# Inferring film thickness and permittivity from a rounded germanium wire

## Data and model

A long germanium wire has a rectangular cross-section of width $w=$ 15 nm and height $b=$ 10 nm, with four quarter-circle corners of radius $r=$ 3 nm. A conformal Al₂O₃ film of unknown thickness $t$ and unknown permittivity $\varepsilon$ covers it, and a gate encloses the film. A planar monitor capacitor carries the same film between flat electrodes.

The following readings are made for the exercise and rounded as data are:

| Reading | Value | Error limit |
|---|---|---|
| Wire capacitance per length, $C$ | 1.338 × 10⁻⁹ F/m | ±0.2 % |
| Monitor capacitance per area, $c$ | 0.02509 F/m² | ±0.2 % |

The model takes the germanium body and the gate as equipotentials, $\varepsilon$ as uniform and isotropic, and both capacitors as free of end effects. The dimensions $w$, $b$ and $r$ are taken as exact. The task is to find $t$ and $\varepsilon$.

The straight parts of the body's outline have total length $S=2(w-2r)+2(b-2r)=$ 26 nm. The full perimeter is $P=S+2\pi r=$ 44.85 nm.

## Two bounds on the wire capacitance

Let $\phi$ be the true potential, scaled to 1 on the body and 0 on the gate. Integrating over the film's cross-section gives

$$\frac{C}{\varepsilon}=\int|\nabla\phi|^2\,dA .$$

**Upper bound.** Let $v$ be a continuous trial potential with the same boundary values. Since $\phi$ is harmonic and $v-\phi$ vanishes on both electrodes, the cross term drops out:

$$\int|\nabla v|^2dA=\int|\nabla\phi|^2dA+\int|\nabla(v-\phi)|^2dA\ \ge\ \frac{C}{\varepsilon}.$$

Choose $v=1-d/t$, where $d$ is the distance from the body. Then $|\nabla v|=1/t$, and the integral is the film area divided by $t^2$. The film consists of straight strips of area $St$ and four quarter rings of total area $\pi(2rt+t^2)$.

**Lower bound.** Let $\mathbf e$ be a divergence-free trial field with flux $F$ per length from body to gate. Integration by parts gives $\int\mathbf e\cdot(-\nabla\phi)\,dA=F$, so the Cauchy–Schwarz inequality yields

$$\frac{C}{\varepsilon}\ \ge\ \frac{F^2}{\int|\mathbf e|^2dA}.$$

Choose $\mathbf e$ normal to the body, with magnitude $1/t$ in the strips and $1/[\rho\ln(1+t/r)]$ in the corners, where $\rho$ is the distance from the corner's centre. At each seam between strip and corner the field runs along the seam, so no flux is lost there. Both $F$ and $\int|\mathbf e|^2dA$ equal $S/t+2\pi/\ln(1+t/r)$.

Together,

$$\frac{S}{t}+\frac{2\pi}{\ln(1+t/r)}\ \le\ \frac{C}{\varepsilon}\ \le\ \frac{S}{t}+\frac{2\pi r}{t}+\pi .$$

## Inverting the bounds

The monitor gives $c=\varepsilon/t$. The ratio $L=C/c=$ 53.33 nm therefore equals $tC/\varepsilon$, and $\varepsilon$ cancels:

$$G(t)\le L\le P+\pi t,\qquad G(t)=S+\frac{2\pi t}{\ln(1+t/r)} .$$

The right-hand inequality gives $t\ge t_-$ with

$$t_-=\frac{L-P}{\pi}.$$

For the left-hand one, differentiate:

$$G'(t)=2\pi\left[\frac{1}{\ln(1+t/r)}-\frac{t}{(r+t)\ln^2(1+t/r)}\right].$$

This is positive because $\ln(1+x)>x/(1+x)$ for $x>0$. Thus $G$ rises from $P$ at $t\to0$ without limit, and for $L>P$ the equation $G(t_+)=L$ has one root, with $t\le t_+$.

Inverting the bounds means finding where each of them, as a function of $t$, reaches the measured $L$. The plot shows both for the body with $w=$ 15 nm, $b=$ 10 nm and $r=$ 3 nm, with $L$ fixed at 53.33 nm. The upper bound reaches $L$ first, at $t_-$, and the lower bound follows at $t_+$; only between these crossings does $L$ lie between the two curves.

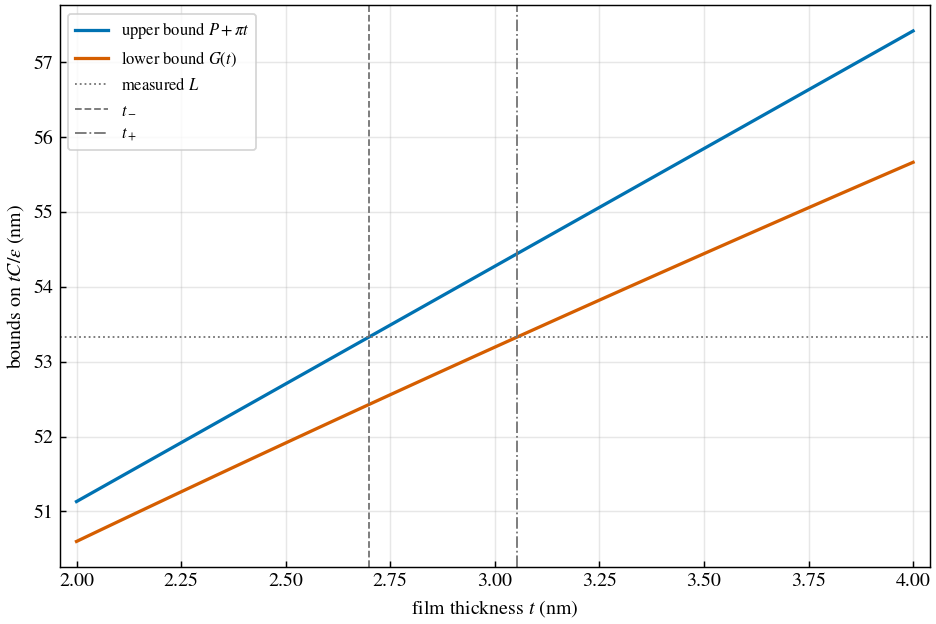

For the readings as printed, $t_-=$ 2.70 nm and $t_+=$ 3.05 nm. Multiplication by $c$ gives $\varepsilon/\varepsilon_0$ between 7.65 and 8.65.

## Carrying the errors through

To first order, the two ends of the thickness interval move by

$$\delta t_-=\frac{L}{\pi}\left(\frac{\delta C}{C}-\frac{\delta c}{c}\right),\qquad
\delta t_+=\frac{L}{G'(t_+)}\left(\frac{\delta C}{C}-\frac{\delta c}{c}\right).$$

The relative error of $t_-$ is the relative error of $L$ multiplied by $L/(L-P)=$ 6.29. The subtraction of the perimeter causes this amplification.

The error limits can also be carried through without linearising. With $u$ the relative limit of each reading, $L$ lies between $L(1-u)/(1+u)$ and $L(1+u)/(1-u)$. Both $t_-$ and $t_+$ increase with $L$, so the outer limits follow from these two values.

For the permittivity, the shared reading $c$ must be varied consistently. The lower end is

$$\varepsilon_-=c\,t_-=\frac{C-cP}{\pi},$$

which falls as $c$ rises. The upper end $\varepsilon_+=c\,t_+$ obeys, at fixed $C$,

$$\frac{\partial\varepsilon_+}{\partial c}=t_+-\frac{L}{G'(t_+)}<0,$$

because the formula for $G'$ gives $tG'(t)<G(t)$. The lowest permittivity therefore belongs to the smallest $C$ and largest $c$, and the highest to the largest $C$ and smallest $c$.

| Quantity | Readings as printed | With error limits |
|---|---|---|
| $t$ (nm) | 2.70 to 3.05 | 2.63 to 3.14 |
| $\varepsilon/\varepsilon_0$ | 7.65 to 8.65 | 7.47 to 8.87 |

The gap between the bounds contributes 0.354 nm to the width of the thickness interval, and the reading errors add 0.153 nm. Here the larger share comes from the bounds, so perfect readings would still leave the first contribution.

## Check by back-substitution

Take $t=$ 3 nm as a candidate. The monitor then gives $\varepsilon/\varepsilon_0=$ 8.50, and the bounds place $C$ between 1.335 × 10⁻⁹ F/m and 1.362 × 10⁻⁹ F/m. The wire reading lies between them, so the bounds do not exclude this pair of parameters.